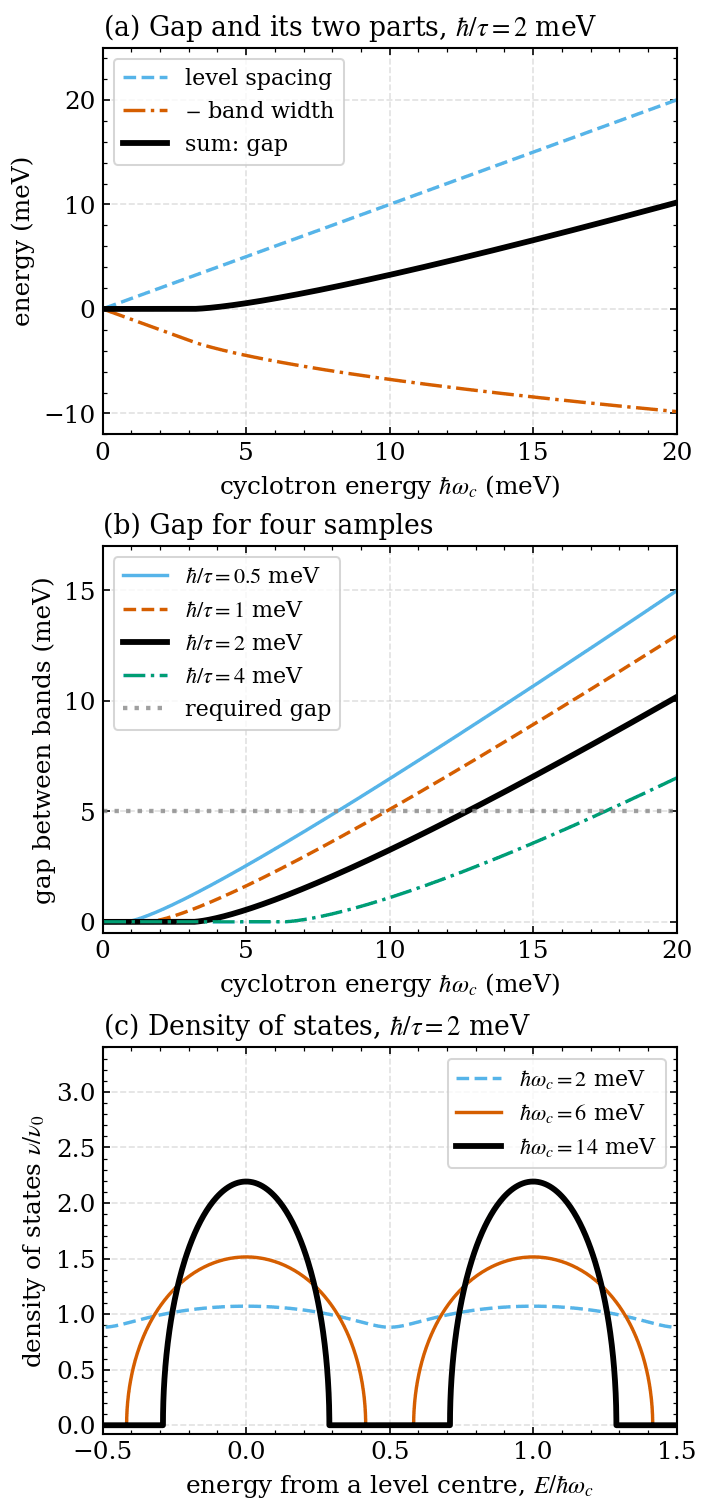

**Problem.** A two-dimensional electron gas with short-range disorder must have a gap of at least 5 meV between neighbouring Landau bands. The magnet reaches $\hbar\omega_c=15$ meV, where $\omega_c$ is the cyclotron frequency. Four samples are on offer, labelled by $\hbar/\tau$, with $\tau$ the zero-field scattering time; purer ones cost more. Choose the cheapest suitable sample and a setting, then find which needs closer checking: the field or the purity.

**Sample.** In panel (b), follow the dotted line to its crossings with the four curves. The teal crossing lies beyond the magnet's limit, the thick black one within it. Choose $\hbar/\tau=2$ meV.

**Setting.** Try $\hbar\omega_c=14$ meV, which leaves some reserve in the magnet. The black curve in panel (c) is zero from about 0.29 to 0.71, so the gap is

$$(0.71-0.29)\times14\ \text{meV}\approx5.9\ \text{meV}.$$

The requirement is met.

**Purity tolerance.** The band width is now $14-5.9=8.1$ meV, and it may grow to $14-5=9$ meV. For well-separated bands the width scales nearly as $\sqrt{\omega_c/\tau}$, so at fixed field

$$\frac{\hbar}{\tau}\lesssim2\left(\frac{9}{8.1}\right)^2\text{meV}\approx2.5\ \text{meV}.$$

The scattering rate may rise by nearly a quarter.

**Field tolerance.** Return to panel (b) and measure from 14 meV back to the black crossing. That distance, divided by 14 meV, is the permitted fractional drop in field: about 9%. It is less than half the purity tolerance: lowering the field shrinks the level spacing in proportion, while the width shrinks only roughly as a square root.

**Decision.** Buy the 2 meV sample and run at 14 meV. A laboratory magnet normally holds its field to far better than 9%, but scattering rates can vary by tens of percent between samples. So check the purity first, and reject any sample above 2.5 meV.

**Scope.** These gaps come from the self-consistent Born approximation for white-noise disorder, with a ladder of levels extending equally up and down. Its sharp band edges omit the tails from rare disorder fluctuations, so the 5 meV specification separates the main bands but doesn't guarantee an interval free of states.